# Stationary solution of a one-step process

## 1. Premises

A one-step process is a random integer $n(t)$ that changes by jumps of $\pm1$. Let $P(n,t)$ be the probability of the value $n$ at time $t$, with $\sum_n P(n,t)=1$.

- **P1 (states).** The states are $n=0,1,\dots,N$, where $N\ge1$ is finite or $N=\infty$.
- **P2 (Markov property).** The jump probabilities are fixed by the present state. They depend neither on earlier states nor on the time.
- **P3 (single steps).** In a short interval $\Delta t$ the jump $n\to n+1$ has probability $g(n)\Delta t+o(\Delta t)$, and the jump $n\to n-1$ has probability $r(n)\Delta t+o(\Delta t)$. All other changes together have probability $o(\Delta t)$. For $N=\infty$ we also require that these remainders, summed over the starting states with the weights $P(n,t)$, be $o(\Delta t)$.
- **P4 (reflecting ends).** $r(0)=0$. If $N$ is finite, also $g(N)=0$.
- **P5 (connected chain).** All other rates are finite and positive: $g(n)>0$ for $0\le n<N$, and $r(n)>0$ for every state $n\ge1$.

**Conventions.** The gain rate $g(n)$ and the loss rate $r(n)$ have the dimension of inverse time and carry the label of the state that the jump leaves. Probabilities and rates are zero outside the range of P1. An empty product equals 1.

## 2. Master equation and flux

By P3, a system found in state $n$ at time $t+\Delta t$ has come from $n-1$, has come from $n+1$, or has stayed in $n$, up to terms $o(\Delta t)$. The three cases exclude one another, so their probabilities add. By P2 each is the product of an occupation probability and a jump probability:

$$
\begin{aligned}
P(n,t+\Delta t)={}&g(n-1)\,\Delta t\,P(n-1,t)+r(n+1)\,\Delta t\,P(n+1,t)\\
&+\bigl[1-g(n)\Delta t-r(n)\Delta t\bigr]P(n,t)+o(\Delta t).
\end{aligned}
$$

Subtract $P(n,t)$, divide by $\Delta t$ and let $\Delta t\to0$. This gives the **master equation**

$$
\frac{dP(n,t)}{dt}=g(n-1)P(n-1,t)+r(n+1)P(n+1,t)-\bigl[g(n)+r(n)\bigr]P(n,t). \tag{1}
$$

Call the pair of states $(n-1,n)$ link $n$. Define the net probability **flux** through it, counted positive towards larger $n$:

$$
J(n,t)=g(n-1)P(n-1,t)-r(n)P(n,t). \tag{2}
$$

Of the four terms on the right of (1), $g(n-1)P(n-1,t)-r(n)P(n,t)$ is $J(n,t)$, and $r(n+1)P(n+1,t)-g(n)P(n,t)$ is $-J(n+1,t)$. The master equation is therefore a continuity equation:

$$
\frac{dP(n,t)}{dt}=J(n,t)-J(n+1,t). \tag{3}
$$

At the lower end $P(-1,t)=0$ and $r(0)=0$. At a finite upper end $P(N+1,t)=0$ and $g(N)=0$. Hence, at all times,

$$
J(0,t)=0,\qquad J(N+1,t)=0\quad(N\text{ finite}). \tag{4}
$$

## 3. The stationary flux vanishes

**Definition.** A stationary solution $p(n)$ is a time-independent solution of (1) with $p(n)\ge0$ and $\sum_n p(n)=1$.

For such a solution the left side of (3) is zero, so $J(n+1)=J(n)$ for every state $n$. By induction the flux has the same value on all links. By (4) that value is $J(0)=0$. With the definition (2),

$$
g(n-1)\,p(n-1)=r(n)\,p(n),\qquad n\ge1. \tag{5}
$$

This is **detailed balance**: each link is crossed equally often in the two directions. The argument used the lower end alone, so it holds for $N=\infty$ without any condition on the flux at infinity. It made no assumption of thermal equilibrium, so (5) holds for any rates that obey P1–P5.

The end is needed for the second step. Close $M\ge3$ states into a ring, with constant rates $g$ and $r$. Then $p(n)=1/M$ solves (1), and every link carries the flux $(g-r)/M$. Stationarity thus makes the flux uniform, and the reflecting end makes it zero.

## 4. Product formula

By P5 we may divide (5) by $r(n)$. Define the **link ratio**

$$
\rho(n)=\frac{g(n-1)}{r(n)},\qquad n\ge1. \tag{6}
$$

It compares the upward and downward rates of the same link. Equation (5) becomes a first-order recursion:

$$
p(n)=\rho(n)\,p(n-1). \tag{7}
$$

The first steps give $p(1)=\rho(1)p(0)$ and $p(2)=\rho(2)\rho(1)p(0)$. If $p(n-1)$ is $p(0)$ times the product of the first $n-1$ ratios, (7) appends the factor $\rho(n)$. By induction,

$$
p(n)=p(0)\,w(n),\qquad w(n)=\prod_{k=1}^{n}\frac{g(k-1)}{r(k)},\qquad w(0)=1. \tag{8}
$$

Conversely, any multiple of $w(n)$ satisfies (5). All its fluxes then vanish, and by (3) it is a time-independent solution of (1). The time-independent solutions are therefore the multiples of $w$, and there are no others.

The weights depend on the rates through $\rho$ alone. Multiplying $g(k-1)$ and $r(k)$ by a common positive factor, which may differ from link to link, leaves them unchanged.

## 5. Normalisation and existence

Define the sum of the weights,

$$
Z=\sum_{n=0}^{N}w(n). \tag{9}
$$

All terms are positive and the first is 1, so $Z$ is either a finite number above 1 or $+\infty$.

**Theorem.** Under P1–P5 a stationary solution exists if and only if $Z<\infty$. It is then unique, positive in every state, and given by

$$
\boxed{\,p(n)=\frac1Z\prod_{k=1}^{n}\frac{g(k-1)}{r(k)}\,} \tag{10}
$$

*Proof.* Let $Z<\infty$. The function $w(n)/Z$ is positive, sums to 1 and solves (1) by Section 4, so it is a stationary solution. Any stationary solution has the form (8), and normalisation requires $p(0)Z=1$. This fixes $p(0)=1/Z$ and proves uniqueness.

Let $Z=\infty$. In (8) the choice $p(0)=0$ gives the sum zero, and any $p(0)>0$ gives an infinite sum. Neither is normalised, so no stationary solution exists. ∎

For finite $N$ the sum is finite and the solution exists. For $N=\infty$ two comparisons follow from $w(n)=\rho(n)w(n-1)$:

- If $\rho(n)\le q<1$ for all $n$ beyond some $M$, then $w(n)\le w(M)\,q^{n-M}$ there. A geometric series bounds the tail, and $Z$ converges.
- If $\rho(n)\ge1$ for all $n$ beyond some $M$, then $w(n)\ge w(M)>0$ there. The terms do not tend to zero, and $Z$ diverges.

So if $\rho(n)$ tends to a limit, a limit below 1 gives a stationary solution and a limit above 1 excludes one. The three cases below have $N=\infty$ and $r(0)=0$.

**Constant rates.** Take $g(n)=g$, and $r(n)=r$ for $n\ge1$. Then $w(n)=(g/r)^n$. The geometric series converges if and only if $g<r$, and in that case

$$
p(n)=\Bigl(1-\frac gr\Bigr)\Bigl(\frac gr\Bigr)^{n}.
$$

**Constant gain, linear loss.** Take $g(n)=a\gamma$ and $r(n)=n\gamma$, with a rate $\gamma>0$ and a number $a>0$. Then $\rho(n)=a/n$, $w(n)=a^n/n!$ and $Z=e^a$. For every $a$ the stationary solution is the Poisson distribution

$$
p(n)=e^{-a}\,\frac{a^n}{n!}.
$$

**Ratio tending to 1.** Take $g(n)=\gamma(n+1)^s$ for $n\ge0$ and $r(n)=\gamma(n+1)^s$ for $n\ge1$, with $s>0$. Then $\rho(n)=[n/(n+1)]^s$, and the product telescopes:

$$
w(n)=\Bigl(\frac12\cdot\frac23\cdots\frac{n}{n+1}\Bigr)^{s}=\frac1{(n+1)^s}.
$$

By the integral test the sum converges for $s>1$, where it is the Riemann zeta function $\zeta(s)$, and diverges for $s\le1$. A limit $\rho\to1$ therefore allows both outcomes. The case $s\le1$ also shows that $\rho(n)<1$ on every link is not sufficient for existence.

## 6. Maxima

Let the stationary solution exist. Subtract $p(n-1)$ from both sides of (7):

$$
p(n)-p(n-1)=\bigl[\rho(n)-1\bigr]\,p(n-1). \tag{11}
$$

Since $p(n-1)>0$, the distribution rises across link $n$ if $\rho(n)>1$, is level if $\rho(n)=1$, and falls if $\rho(n)<1$.

An interior state $m$ is a strict local maximum when $p$ rises across link $m$ and falls across link $m+1$. By (11) this holds if and only if

$$
\frac{g(m-1)}{r(m)}>1>\frac{g(m)}{r(m+1)}. \tag{12}
$$

Interior maxima thus lie where $\rho$ **crosses 1 from above** as $n$ increases. The remaining cases also follow from (11):

- A crossing from below, $\rho(m)<1<\rho(m+1)$, gives a strict local minimum at $m$.
- The end $n=0$ is a strict local maximum if and only if $\rho(1)<1$.
- A finite end $n=N$ is a strict local maximum if and only if $\rho(N)>1$.
- If $\rho$ equals 1 on consecutive links, the states they join have equal probability. They form a flat maximum when $\rho>1$ on the link before them and $\rho<1$ on the link after them.

**Single peak.** Suppose that $\rho(n)$ decreases strictly with $n$. Let $m$ be the largest $n$ with $\rho(n)>1$, and put $m=0$ if there is none. This $m$ is finite, since otherwise $Z$ would diverge. Then $p$ rises up to $m$ and does not rise again, so $m$ is the most probable state. It shares that rank with $m+1$ if and only if $\rho(m+1)=1$.

For the Poisson case $\rho(n)=a/n$ decreases strictly. If $a$ is not an integer, the peak is at its integer part. If $a$ is an integer, the states $a-1$ and $a$ share the peak.

## 7. Approach to the stationary solution

In this section $N$ is finite. Define the stationary one-way traffic on link $n$ and the relative occupation:

$$
K(n)=g(n-1)p(n-1)=r(n)p(n),\qquad h(n,t)=\frac{P(n,t)}{p(n)}.
$$

The two forms of $K$ agree by (5). Insert $P=ph$ into (2), and omit the time argument:

$$
J(n)=-K(n)\bigl[h(n)-h(n-1)\bigr]. \tag{13}
$$

Measure the distance from the stationary solution by

$$
D=\sum_{n=0}^{N}p(n)\bigl[h(n)-1\bigr]^2 .
$$

**Step 1: $D$ does not increase.** Differentiate, use (3), and shift the index in the terms with $J(n+1)$. The boundary terms vanish by (4):

$$
\frac{dD}{dt}=2\sum_{n=0}^{N}\bigl[h(n)-1\bigr]\bigl[J(n)-J(n+1)\bigr]=2\sum_{n=1}^{N}J(n)\bigl[h(n)-h(n-1)\bigr].
$$

With (13) this becomes

$$
\frac{dD}{dt}=-2Q,\qquad Q=\sum_{n=1}^{N}K(n)\bigl[h(n)-h(n-1)\bigr]^2\ge0. \tag{14}
$$

**Step 2: $Q$ bounds $D$.** Since $\sum_n p(n)h(n)=1$, $D$ is the variance of $h$ under $p$. Written as a sum over pairs, it is

$$
D=\sum_{i<j}p(i)\,p(j)\bigl[h(j)-h(i)\bigr]^2 .
$$

Write $h(j)-h(i)$ as the sum of the differences across the links $k=i+1,\dots,j$. Multiply and divide each difference by $\sqrt{K(k)}$. The Cauchy–Schwarz inequality gives

$$
\bigl[h(j)-h(i)\bigr]^2\le Q\sum_{k=i+1}^{j}\frac1{K(k)}.
$$

Link $k$ occurs for all pairs with $i<k\le j$. Their total weight is $F(k)[1-F(k)]$, where $F(k)=\sum_{i<k}p(i)$. Hence

$$
D\le\tau Q,\qquad \tau=\sum_{k=1}^{N}\frac{F(k)\bigl[1-F(k)\bigr]}{K(k)}. \tag{15}
$$

**Step 3: exponential decay.** Equations (14) and (15) give $dD/dt\le-2D/\tau$, so $D(t)\le D(0)e^{-2t/\tau}$. The Cauchy–Schwarz inequality also gives $\sum_n p\,|h-1|\le\sqrt D$. Therefore

$$
\sum_{n=0}^{N}\bigl|P(n,t)-p(n)\bigr|\le\sqrt{D(0)}\;e^{-t/\tau}. \tag{16}
$$

On a finite chain every initial distribution thus tends to (10). For a start in $n=0$, $D(0)=1/p(0)-1=Z-1$.

**Decay rates.** Put $P(n,t)=\sqrt{p(n)}\,y(n,t)$ in (1) and use (7). The result is $dy/dt=-Sy$, with a symmetric tridiagonal matrix:

$$
S_{nn}=g(n)+r(n),\qquad S_{n-1,n}=S_{n,n-1}=-\sqrt{g(n-1)\,r(n)}. \tag{17}
$$

The vector $\sqrt p$ has eigenvalue zero. Adding a small multiple of an eigenvector orthogonal to it, with eigenvalue $\lambda$, keeps $P$ positive and normalised and gives $D\propto e^{-2\lambda t}$. Step 3 then requires $\lambda\ge1/\tau$. The slowest decay rate $\lambda_1$ therefore obeys $1/\lambda_1\le\tau$.

## 8. Hydrogen atoms bound at a vacancy

Let $n$ be the number of H atoms bound at one vacancy in a tungsten (W) contact. We describe the vacancy by a model with assumed parameters, and the results are those of the model.

- **M1.** The vacancy has an assumed finite number $N$ of equivalent sites, each empty or holding one atom. Atoms arrive and leave one at a time, and the count $n$ obeys P2 and P3.
- **M2.** The surrounding metal is a reservoir at temperature $T$. Dissolved H occupies a fixed fraction $c$ of its interstitial sites. The reservoir is taken as dilute, in the sense that it does not block a departing atom. Write $\beta=1/k_BT$.
- **M3.** Moving the $n$th atom from solution into the vacancy releases the energy $\varepsilon_n=\varepsilon_1-(n-1)U$. The first binding energy $\varepsilon_1$ and the repulsion $U\ge0$ are assumed, and all $\varepsilon_n$ are positive.
- **M4.** Each empty site is filled at the rate $c\,\nu e^{-\beta E_a}$, with an assumed attempt frequency $\nu$ and an assumed entry barrier $E_a$. Each of the $n$ bound atoms leaves with the same attempt frequency over the barrier $E_a+\varepsilon_n$.

There are $N-n$ empty sites and $n$ bound atoms, so

$$
g(n)=(N-n)\,c\,\nu\,e^{-\beta E_a},\qquad r(n)=n\,\nu\,e^{-\beta(E_a+\varepsilon_n)}. \tag{18}
$$

These rates satisfy P4 and P5. In the link ratio (6), $\nu$ and $E_a$ cancel:

$$
\rho(n)=\frac{N-n+1}{n}\,c\,e^{\beta\varepsilon_n}. \tag{19}
$$

**Distribution.** In the product (8) the factors $(N-k+1)/k$ multiply to a binomial coefficient, and the binding energies add:

$$
w(n)=\binom Nn c^{\,n}e^{\beta B_n},\qquad B_n=\sum_{k=1}^{n}\varepsilon_k=n\varepsilon_1-\tfrac12n(n-1)U. \tag{20}
$$

This is the grand canonical weight of a level with energy $-B_n$ and degeneracy $\binom Nn$, at the chemical potential $\mu=k_BT\ln c$. Since $N$ is finite, the stationary solution exists for every $c$ and $T$, and (16) applies.

**Moments.** Angle brackets denote averages over $p$. From (20), $c\,\partial w(n)/\partial c=n\,w(n)$ at fixed $T$. Applying this once and then twice to $\ln Z$ gives

$$
\langle n\rangle=c\,\frac{\partial\ln Z}{\partial c},\qquad c\,\frac{\partial\langle n\rangle}{\partial c}=\langle n^2\rangle-\langle n\rangle^2. \tag{21}
$$

The variance is positive, so the mean occupation increases with $c$.

**Most probable occupation.** In (19) the first factor decreases strictly with $n$, and $\varepsilon_n$ does not increase. By Section 6 the distribution has a single peak. Let $Nc<1$. Taking the logarithm of (19) shows that $\rho(n)>1$ if and only if $T<T_n$, where

$$
T_n=\frac{\varepsilon_n}{k_B\ln\dfrac{n}{(N-n+1)\,c}}. \tag{22}
$$

The logarithm is positive and increases with $n$, so $T_1>T_2>\dots>T_N$. By (12) the most probable occupation is $m$ in the window $T_{m+1}<T<T_m$. It is 0 above $T_1$ and $N$ below $T_N$.

## 9. Numerical illustration

Take the assumed parameters $N$ = 6, $\varepsilon_1$ = 1.2 eV, $U$ = 0.1 eV, $E_a$ = 0.4 eV and $\nu$ = 10¹³ s⁻¹. The given conditions are $T$ = 600 K and $c$ = 10⁻⁸, so that $k_BT$ = 51.7 meV.

The rates follow from (18), the ratios from (6), the probabilities from (10) and the temperatures from (22). The weights sum to $Z$ = 1.66 × 10⁵.

| $n$ | $g(n)$ (s⁻¹) | $r(n)$ (s⁻¹) | $\rho(n)$ | $p(n)$ | $T_n$ (K) |
|---|---|---|---|---|---|
| 0 | 262 | 0 | – | 6.03 × 10⁻⁶ | – |
| 1 | 218 | 0.364 | 721 | 0.00435 | 837 |
| 2 | 175 | 5.03 | 43.4 | 0.189 | 729 |
| 3 | 131 | 52.2 | 3.35 | 0.631 | 640 |
| 4 | 87.3 | 481 | 0.272 | 0.172 | 558 |
| 5 | 43.7 | 4160 | 0.0210 | 0.00360 | 480 |
| 6 | 0 | 3.46 × 10⁴ | 0.00126 | 4.55 × 10⁻⁶ | 402 |

**Peak.** The ratio crosses 1 from above between $\rho(3)$ = 3.35 and $\rho(4)$ = 0.272. By (12) the model vacancy most probably holds 3 atoms, with probability 0.631. At this $c$ the peak stays at 3 for temperatures between 558 K and 640 K.

Neighbouring curves $p(n-1)$ and $p(n)$ cross at $T_n$, where $\rho(n)=1$, so on heating the most probable occupation falls by one atom at a time. The figure shows $p(0)$ to $p(5)$ from (10) against $T$, at fixed $c$ = 10⁻⁸, $N$ = 6, $\varepsilon_1$ = 1.2 eV and $U$ = 0.1 eV. The marked temperatures $T_4$ and $T_3$ bound the window in which $p(3)$ is the largest, and above $T_1$ = 837 K the empty vacancy is the most probable state.

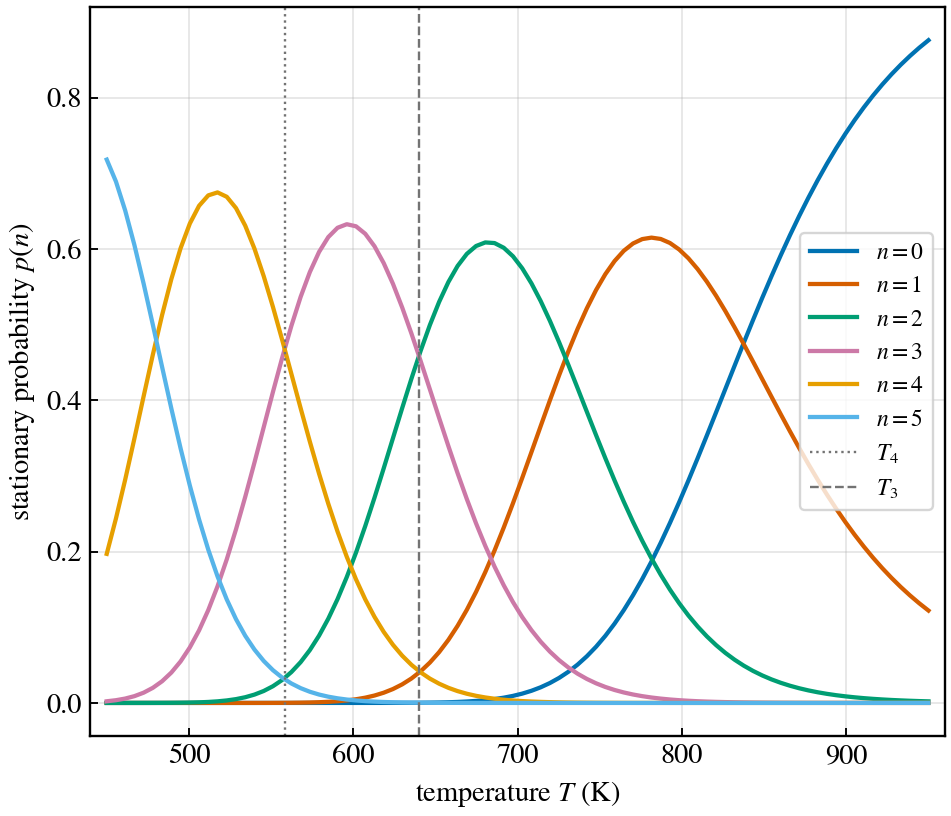

**Moments.** The mean occupation is $\langle n\rangle$ = 2.98 and the variance is 0.392. By (21) the variance is also the slope of $\langle n\rangle$ against $\ln c$.

**Balance.** On the link between 3 and 4 atoms, captures occur at the mean rate $g(3)p(3)$ = 82.7 s⁻¹ and releases at $r(4)p(4)$ = 82.7 s⁻¹. The net flux is zero, as (5) requires.

**Relaxation.** Equation (15) gives $\tau$ = 15.1 ms. Diagonalising (17) gives the slowest relaxation time $1/\lambda_1$ = 5.37 ms, which lies below this bound. For a vacancy that starts empty, (16) shows that the summed deviation from the tabulated $p(n)$ is at most $\delta$ once $t\ge\tau\ln\bigl(\sqrt{Z-1}/\delta\bigr)$. For $\delta$ = 0.01 this time is 161 ms.